# Crossover between silicon oxyhydroxide and orthosilicic acid

Consider solid silica in contact with a gas that contains steam. Two reactions carry silicon into the gas, the first as silicon oxyhydroxide and the second as orthosilicic acid:

$$\mathrm{SiO_2(s)+H_2O(g)\rightleftharpoons SiO(OH)_2(g)} \tag{R1}$$

$$\mathrm{SiO_2(s)+2\,H_2O(g)\rightleftharpoons Si(OH)_4(g)} \tag{R2}$$

We shall find the steam pressure at which the two vapours are equally abundant, and how steeply the total silicon content of the gas rises with steam pressure at that point. At each prompt marked **Predict**, write down an answer before reading on.

## 1. Premises and conventions

The subscripts s, w, 1 and 2 denote silica, water vapour, SiO(OH)₂ and Si(OH)₄. With this labelling, reaction $j$ consumes $j$ molecules of water and produces one molecule of vapour $j$.

**Premise 1: equilibrium.** The solid is present, the temperature $T$ and the total pressure $P$ are uniform, and both reactions are at equilibrium.

**Premise 2: ideal gas mixture.** A gas species $i$ with partial pressure $p_i$ has the molar chemical potential

$$\mu_i=\mu_i^\circ(T)+RT\ln\frac{p_i}{p^\circ}, \tag{1}$$

where $R$ is the gas constant and the standard pressure is $p^\circ$ = 1 bar. The mixture may include an inert carrier gas.

**Premise 3: one silica activity.** The silica has the chemical potential

$$\mu_\mathrm{s}=\mu_\mathrm{s}^\circ(T)+RT\ln a. \tag{2}$$

The reference state is one chosen form of pure silica at $T$ and $p^\circ$. The activity $a>0$ contains every departure from that state, whether of structure, composition or pressure. Both reactions draw on the same solid and therefore see the same $a$.

**Premise 4: two silicon carriers.** The model gas holds its silicon in SiO(OH)₂ and Si(OH)₄ and in no other species. Each molecule contains one silicon atom, so the amount of silicon per unit volume of gas is $p_\mathrm{Si}/RT$, with

$$p_\mathrm{Si}=p_1+p_2. \tag{3}$$

**Premise 5: steam pressure as the control variable.** The symbol $p_\mathrm{w}$ means the partial pressure of water in the equilibrated gas. When it is varied, $T$ and $a$ are held fixed. Section 7 lets $a$ vary, and Section 8 lets $T$ vary.

## 2. From the Gibbs energy to the partial pressures

Both reactions are balanced as written: R1 has one Si, three O and two H atoms on each side, and R2 has one Si, four O and four H atoms on each side.

> **Predict.** At equilibrium, how is the chemical potential of each vapour related to those of silica and water? Which powers of $p_\mathrm{w}$ will follow?

Let the reactions advance by the small extents $d\xi_1$ and $d\xi_2$ in a closed portion of the system. The amount of silica changes by $-d\xi_1-d\xi_2$, that of water by $-d\xi_1-2\,d\xi_2$, and those of the vapours by $d\xi_1$ and $d\xi_2$. At fixed $T$ and $P$ the Gibbs energy changes by the sum of these changes, each multiplied by its chemical potential:

$$dG=(\mu_1-\mu_\mathrm{s}-\mu_\mathrm{w})\,d\xi_1+(\mu_2-\mu_\mathrm{s}-2\mu_\mathrm{w})\,d\xi_2 .$$

At equilibrium $G$ is a minimum. The two extents can be varied independently and in either direction, so each bracket vanishes:

$$\mu_j=\mu_\mathrm{s}+j\,\mu_\mathrm{w},\qquad j=1,2. \tag{4}$$

Insert Eqs. (1) and (2), and collect the standard terms into the standard reaction Gibbs energy $\Delta G_j^\circ=\mu_j^\circ-\mu_\mathrm{s}^\circ-j\mu_\mathrm{w}^\circ$:

$$\Delta G_j^\circ+RT\left[\ln\frac{p_j}{p^\circ}-\ln a-j\ln\frac{p_\mathrm{w}}{p^\circ}\right]=0 .$$

Dividing by $RT$ and exponentiating gives the law of mass action,

$$K_j\equiv\exp\left(-\frac{\Delta G_j^\circ}{RT}\right)=\frac{p_j/p^\circ}{a\,(p_\mathrm{w}/p^\circ)^j}. \tag{5}$$

Each $K_j$ is dimensionless. It is built from standard chemical potentials, so it depends on temperature and not on the pressures. Solving for the vapour pressures,

$$p_1=aK_1\,p_\mathrm{w},\qquad p_2=aK_2\,\frac{p_\mathrm{w}^2}{p^\circ}. \tag{6}$$

The oxyhydroxide is of first order in steam and orthosilicic acid is of second order. Neither O₂ nor H₂ takes part in R1 or R2, so at given $T$, $a$ and $p_\mathrm{w}$ their partial pressures do not enter Eq. (6).

## 3. The crossover pressure

> **Predict.** Which vapour prevails as the steam pressure tends to zero? If the silica activity is halved, does the pressure at which the two vapours are equal rise, fall or stay where it is?

Divide the second of Eqs. (6) by the first and call the ratio $r$:

$$r\equiv\frac{p_2}{p_1}=\frac{aK_2\,p_\mathrm{w}^2/p^\circ}{aK_1\,p_\mathrm{w}}=\frac{K_2}{K_1}\,\frac{p_\mathrm{w}}{p^\circ}. \tag{7}$$

The activity has cancelled, because each reaction consumes one formula unit of silica. The ratio is proportional to $p_\mathrm{w}$, so it passes through 1 at a single positive steam pressure, the **crossover pressure**

$$\boxed{\,p^*=p^\circ\,\frac{K_1}{K_2}\,} \tag{8}$$

and Eq. (7) becomes $r=p_\mathrm{w}/p^*$. Below $p^*$ the oxyhydroxide is the more abundant vapour, and above $p^*$ orthosilicic acid is. Halving $a$ halves both vapour pressures and leaves $p^*$ where it is.

The factor $p^\circ$ gives Eq. (8) the dimension of a pressure and makes it independent of the standard pressure chosen for the gases. To see this, replace $p^\circ$ by $\lambda p^\circ$ while keeping the reference state of the solid. By Eq. (5), $K_1=p_1/(ap_\mathrm{w})$ is unchanged and $K_2=p_2p^\circ/(ap_\mathrm{w}^2)$ is multiplied by $\lambda$. The two factors of $\lambda$ cancel in Eq. (8).

> **Predict.** The solid has dropped out of $p^*$. Which single reaction, with no solid in it, has the equilibrium constant $K_1/K_2$?

Subtract R2 from R1. The silica cancels, and what remains is the dehydration of orthosilicic acid in the gas:

$$\mathrm{Si(OH)_4(g)\rightleftharpoons SiO(OH)_2(g)+H_2O(g)} \tag{R3}$$

Its standard Gibbs energy is $\Delta G_1^\circ-\Delta G_2^\circ=\mu_1^\circ+\mu_\mathrm{w}^\circ-\mu_2^\circ$, which does not contain $\mu_\mathrm{s}^\circ$. Its equilibrium constant is

$$K_3=\frac{K_1}{K_2}=\frac{p_1\,p_\mathrm{w}}{p_2\,p^\circ}. \tag{9}$$

Setting $p_1=p_2$ returns $p_\mathrm{w}=p^\circ K_3=p^*$. The crossover pressure is therefore a property of the three gas species. It is the same for every form of silica, and it also holds in a gas with no solid present, provided that R3 is at equilibrium.

## 4. Total silicon and its apparent steam order

At the crossover the two vapours share a common pressure $p_\mathrm{c}$. Putting $p_\mathrm{w}=p^*$ in either of Eqs. (6) gives

$$p_\mathrm{c}=aK_1p^*=a\,p^\circ\,\frac{K_1^2}{K_2}. \tag{10}$$

Unlike $p^*$, this pressure is proportional to the activity. With $p_\mathrm{w}=rp^*$, Eqs. (6) read $p_1=p_\mathrm{c}r$ and $p_2=p_\mathrm{c}r^2$, so that

$$p_\mathrm{Si}=p_\mathrm{c}\,(r+r^2). \tag{11}$$

The fractions of the gaseous silicon carried by the two species are

$$f_1=\frac{p_1}{p_\mathrm{Si}}=\frac{1}{1+r},\qquad f_2=\frac{p_2}{p_\mathrm{Si}}=\frac{r}{1+r}. \tag{12}$$

Define the **apparent steam order** as the local slope of the equilibrium silicon pressure against steam pressure on logarithmic axes:

$$n\equiv\left(\frac{\partial\ln p_\mathrm{Si}}{\partial\ln p_\mathrm{w}}\right)_{T,\,a}. \tag{13}$$

> **Predict.** One term of $p_\mathrm{Si}$ has slope 1 and the other has slope 2. With what weights do they enter $n$, and what is $n$ at the crossover?

From Eqs. (6), $p_\mathrm{w}\,\partial p_1/\partial p_\mathrm{w}=p_1$ and $p_\mathrm{w}\,\partial p_2/\partial p_\mathrm{w}=2p_2$. Therefore

$$n=\frac{p_\mathrm{w}}{p_\mathrm{Si}}\,\frac{\partial p_\mathrm{Si}}{\partial p_\mathrm{w}}=\frac{p_1+2p_2}{p_1+p_2}=f_1+2f_2 .$$

The order is the mean number of water molecules consumed per silicon atom in the gas. Using $f_1+f_2=1$ and Eq. (12),

$$n=1+f_2=\frac{1+2r}{1+r}=\frac{p^*+2p_\mathrm{w}}{p^*+p_\mathrm{w}}. \tag{14}$$

The order tends to 1 as $r\to0$ and to 2 as $r\to\infty$, and the activity has cancelled again. At the crossover $r=1$, and

$$\boxed{\,n(p^*)=\frac32\,} \tag{15}$$

The converse holds too. Setting $n=3/2$ in Eq. (14) gives $2+4r=3+3r$, whose single solution is $r=1$. Under Premises 1 to 5, equal vapour pressures and an apparent order of $3/2$ are equivalent statements.

## 5. The width of the crossover

> **Predict.** By what factor must the steam pressure rise to take orthosilicic acid from one tenth to nine tenths of the gaseous silicon? Does the factor depend on $K_1$ and $K_2$?

Equation (12) gives $r=f_2/(1-f_2)$. The fraction $f_2=1/10$ requires $r=1/9$, and $f_2=9/10$ requires $r=9$. The steam pressure must rise from $p^*/9$ to $9p^*$, a factor of $9^2$, while the order rises from $11/10$ to $19/10$. The equilibrium constants set the position of this interval on a logarithmic pressure axis, but they do not affect its width.

To find the shape of the transition, introduce $u=\ln r=\ln(p_\mathrm{w}/p^*)$. Taking $r^{3/2}$ out of the bracket in Eq. (11) leaves $r^{-1/2}+r^{1/2}=2\cosh(u/2)$, so

$$\ln\frac{p_\mathrm{Si}}{2p_\mathrm{c}}=\frac32\,u+\ln\cosh\frac u2. \tag{16}$$

At fixed temperature $du=d\ln p_\mathrm{w}$. Differentiating once and then again gives

$$n=\frac32+\frac12\tanh\frac u2,\qquad \frac{dn}{du}=\frac{1}{4\cosh^2(u/2)}=f_1f_2. \tag{17}$$

The derivative is positive, so the order rises monotonically with steam pressure. Since $\cosh(u/2)\ge1$, the derivative has its largest value, $1/4$, at the crossover. The order thus passes through $3/2$ at the point where it changes fastest, and it has no plateau there.

The tangent to the logarithmic curve at the crossover is the power law $2p_\mathrm{c}r^{3/2}$. By Eq. (16), the silicon pressure exceeds this power law by the factor $\cosh(u/2)$, which is greater than 1 on both sides of $p^*$.

## 6. Recovering the crossover from total silicon

Suppose that $p_\mathrm{Si}$ is known as a function of $p_\mathrm{w}$ at fixed $T$ and $a$, while the separate vapour pressures are not.

> **Predict.** Can $p^*$ be found without knowing the silica activity?

It can, in two ways. First, Eq. (14) can be inverted, so that the local slope at one steam pressure gives both the composition and the crossover:

$$f_2=n-1,\qquad f_1=2-n,\qquad p^*=p_\mathrm{w}\,\frac{2-n}{n-1}. \tag{18}$$

Second, adding Eqs. (6) and dividing by $p_\mathrm{w}$ gives a straight line in $p_\mathrm{w}$:

$$\frac{p_\mathrm{Si}}{p_\mathrm{w}}=aK_1+\frac{aK_2}{p^\circ}\,p_\mathrm{w}. \tag{19}$$

Its intercept divided by its slope is $p^\circ K_1/K_2=p^*$. Any constant factor multiplying $p_\mathrm{Si}$, the activity included, cancels from this quotient.

> **Predict.** A slope is formed from two different steam pressures, $p_A$ and $p_B$, which need not be close together. How must they be placed for that slope to equal $3/2$?

Write Eq. (16) at both pressures, subtract, and divide by $u_B-u_A=\ln(p_B/p_A)$. The two-point order is

$$\bar n=\frac{\ln[p_\mathrm{Si}(p_B)/p_\mathrm{Si}(p_A)]}{\ln(p_B/p_A)}=\frac32+\frac{1}{u_B-u_A}\ln\frac{\cosh(u_B/2)}{\cosh(u_A/2)}. \tag{20}$$

The last term vanishes when the two hyperbolic cosines are equal. The hyperbolic cosine is even and increases with the magnitude of its argument, so for distinct pressures this means $u_B=-u_A$, or $p_Ap_B=p^{*2}$. A two-point order of $3/2$ therefore places the crossover at the geometric mean of the two pressures, however far apart they are.

## 7. When the activity changes with the steam pressure

> **Predict.** Let $a$ vary as $p_\mathrm{w}$ is changed at fixed temperature. Which of the two results, Eq. (8) or Eq. (15), is unaffected?

Equation (7) compares the two vapours in one and the same equilibrium state, so the activity cancels whatever its value in that state. Equation (8) is unaffected.

A slope compares neighbouring states, and their activities may differ. By Eqs. (10) and (11), $\ln p_\mathrm{Si}$ is the sum of $\ln a$, $\ln(r+r^2)$ and a function of temperature. Along a path on which $a$ varies, the slope is therefore

$$n_\mathrm{path}=1+f_2+m,\qquad m\equiv\frac{d\ln a}{d\ln p_\mathrm{w}}. \tag{21}$$

At the crossover this slope is $3/2+m$. For a constant $m$ with $|m|<1/2$, the slope $3/2$ occurs instead at $f_2=1/2-m$, that is, at $r=(1-2m)/(1+2m)$. The value of the activity drops out of the order, but its variation does not, which is why Premise 5 holds it fixed.

That premise can be met as follows. Take pure silica in its reference form, with a constant molar volume $V_\mathrm{s}$. Integrating $(\partial\mu_\mathrm{s}/\partial P)_T=V_\mathrm{s}$ from $p^\circ$ to $P$ and comparing with Eq. (2) gives

$$a=\exp\frac{V_\mathrm{s}\,(P-p^\circ)}{RT}. \tag{22}$$

If steam is exchanged for carrier gas at fixed total pressure and temperature, this activity stays constant and $m=0$.

## 8. Moving the crossover with temperature

Let $\Delta H_j^\circ$ and $\Delta S_j^\circ$ be the standard enthalpy and entropy of reaction $j$. Since R3 is R1 minus R2,

$$\Delta H_3^\circ=\Delta H_1^\circ-\Delta H_2^\circ,\qquad \Delta S_3^\circ=\Delta S_1^\circ-\Delta S_2^\circ .$$

> **Predict.** If the dehydration R3 is endothermic, does heating at fixed steam pressure move the order towards 1 or towards 2?

Apply the van 't Hoff equation, $d\ln K_j/dT=\Delta H_j^\circ/RT^2$, to both constants in Eq. (8):

$$\frac{d\ln p^*}{dT}=\frac{\Delta H_1^\circ-\Delta H_2^\circ}{RT^2}=\frac{\Delta H_3^\circ}{RT^2}. \tag{23}$$

For $\Delta H_3^\circ>0$, heating raises $p^*$. At fixed steam pressure it lowers $r$, and by Eq. (14) the order moves towards 1.

The same equation applied to each term of $p_\mathrm{Si}$ gives the apparent enthalpy of volatilisation,

$$\Delta H_\mathrm{app}\equiv RT^2\left(\frac{\partial\ln p_\mathrm{Si}}{\partial T}\right)_{p_\mathrm{w},\,a}=f_1\Delta H_1^\circ+f_2\Delta H_2^\circ. \tag{24}$$

The weights are those that appeared in the order. Where $n=3/2$, the apparent enthalpy is the arithmetic mean of the two reaction enthalpies.

**Premise 6: constant reaction enthalpies and entropies.** From here on, $\Delta H_j^\circ$ and $\Delta S_j^\circ$ are taken as independent of temperature. With $\Delta G_j^\circ=\Delta H_j^\circ-T\Delta S_j^\circ$, Eqs. (5) and (8) become

$$K_j=\exp\left(\frac{\Delta S_j^\circ}{R}-\frac{\Delta H_j^\circ}{RT}\right),\qquad \ln\frac{p^*}{p^\circ}=\frac{\Delta S_3^\circ}{R}-\frac{\Delta H_3^\circ}{RT}. \tag{25}$$

Setting $p^*$ equal to a given steam pressure and solving for the temperature gives the **crossover temperature**

$$T^*=\frac{\Delta H_3^\circ}{\Delta S_3^\circ-R\ln(p_\mathrm{w}/p^\circ)}. \tag{26}$$

For $\Delta H_3^\circ>0$, a positive solution requires a positive denominator, that is, $p_\mathrm{w}<p^\circ\exp(\Delta S_3^\circ/R)$. Orthosilicic acid then prevails below $T^*$ and the oxyhydroxide above it.

## 9. Numerical illustration: silica in 10 bar steam

A piece of silica is held at $T$ = 1200 K in steam of partial pressure $p_\mathrm{w}$ = 10 bar. Argon makes up the total pressure to $P$ = 20 bar. Premises 1 to 6 are applied to the silica and the gas next to it, and the silica is assumed to remain a pure solid in its reference form at every temperature used below.

The following reaction parameters are assumed round values for a model system, so the results that follow belong to that model.

| Reaction | Assumed $\Delta H_j^\circ$ (kJ/mol) | Assumed $\Delta S_j^\circ$ (J/(mol K)) |
|---|---|---|
| R1, forming SiO(OH)₂ | 260 | 60 |
| R2, forming Si(OH)₄ | 60 | −65 |

The molar volume of the solid is also assumed, $V_\mathrm{s}$ = 27 cm³/mol. Equation (22) then gives $a$ = 1.0052.

**Locating the crossover.** The dehydration R3 has $\Delta H_3^\circ$ = 200 kJ/mol and $\Delta S_3^\circ$ = 125 J/(mol K). Equation (25) gives $K_1$ = 6.56 × 10⁻⁹ and $K_2$ = 9.84 × 10⁻⁷. By Eq. (8), the crossover lies at $p^*$ = 0.00666 bar, and by Eq. (10) each vapour has the pressure $p_\mathrm{c}$ = 4.39 × 10⁻¹¹ bar there.

> **Predict.** Compare this $p^*$ with the working pressure of 10 bar. Which vapour carries the silicon, and is the order closest to 1, $3/2$ or 2?

The ratio is $r=p_\mathrm{w}/p^*$ = 1500, so the working point lies on the orthosilicic acid side. The table follows Eqs. (6) and (14) through the crossover and up to the working point, with steam replacing argon at fixed total pressure.

| State | $p_\mathrm{w}$ (bar) | $p_1$ (bar) | $p_2$ (bar) | $n$ |
|---|---|---|---|---|
| $p^*/9$ | 7.40 × 10⁻⁴ | 4.88 × 10⁻¹² | 5.42 × 10⁻¹³ | 1.1000 |
| $p^*$ | 0.00666 | 4.39 × 10⁻¹¹ | 4.39 × 10⁻¹¹ | 1.5000 |
| $9p^*$ | 0.0600 | 3.95 × 10⁻¹⁰ | 3.56 × 10⁻⁹ | 1.9000 |
| Working point | 10 | 6.59 × 10⁻⁸ | 9.89 × 10⁻⁵ | 1.9993 |

At the working point the oxyhydroxide carries the fraction $f_1$ = 6.66 × 10⁻⁴ of the gaseous silicon, less than one part in a thousand. By Eq. (18), this fraction is also the amount by which the order falls short of 2. The total silicon pressure is $p_\mathrm{Si}$ = 9.90 × 10⁻⁵ bar. Equation (24) gives an apparent enthalpy of 60.1 kJ/mol, within one percent of $\Delta H_2^\circ$.

The apparent order $n$ climbs from 1 to 2 as orthosilicic acid takes over from the oxyhydroxide, and it passes through $3/2$ at $p^*$ = 0.00666 bar, where the fractions $f_1$ and $f_2$ cross. The curves are Eqs. (12) and (14) for the model system at $T$ = 1200 K and fixed activity, plotted against steam pressure on a logarithmic axis. Most of the change takes place between $p^*/9$ and $9p^*$, and the curves are flat well before the working point of 10 bar at the right-hand edge.

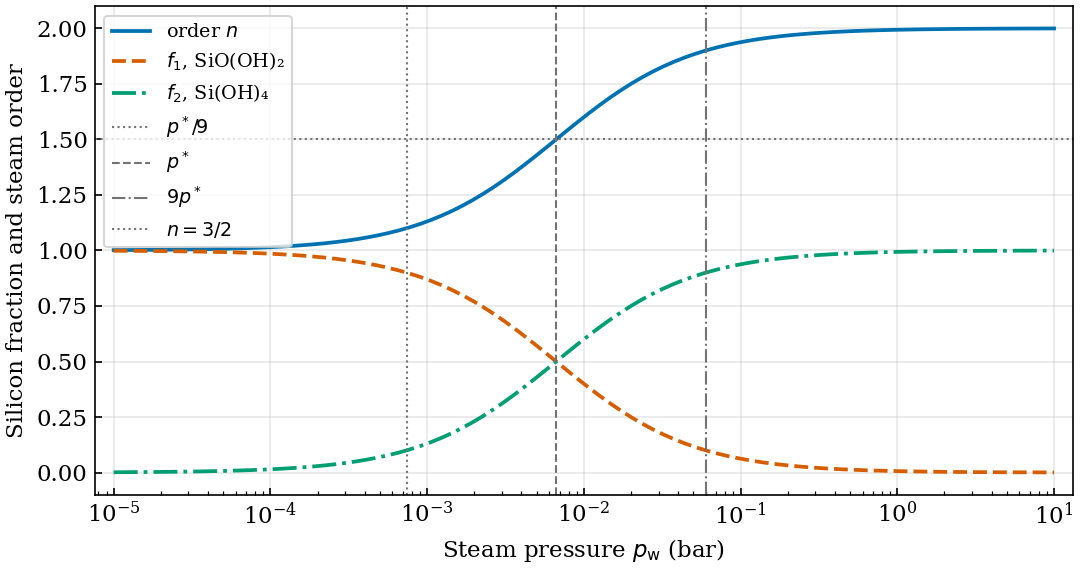

> **Predict.** To reach the crossover while keeping the steam at 10 bar, must the model system be heated or cooled? Will the silicon pressure there be higher or lower than at the working point?

It must be heated, because $p^*$ has to rise and $\Delta H_3^\circ$ is positive. Equation (26) gives $T^*$ = 1889 K, which is 689 K above the working temperature. Both R1 and R2 are endothermic in the model, so both equilibrium constants have grown. Equations (6), (22) and (25) give $p_1=p_2$ = 8.86 × 10⁻⁴ bar at $T^*$, and the total silicon pressure is 17.9 times its value at the working point. In this state each vapour carries half of the gaseous silicon, the apparent enthalpy is the mean value of 160 kJ/mol, and the apparent steam order is $3/2$.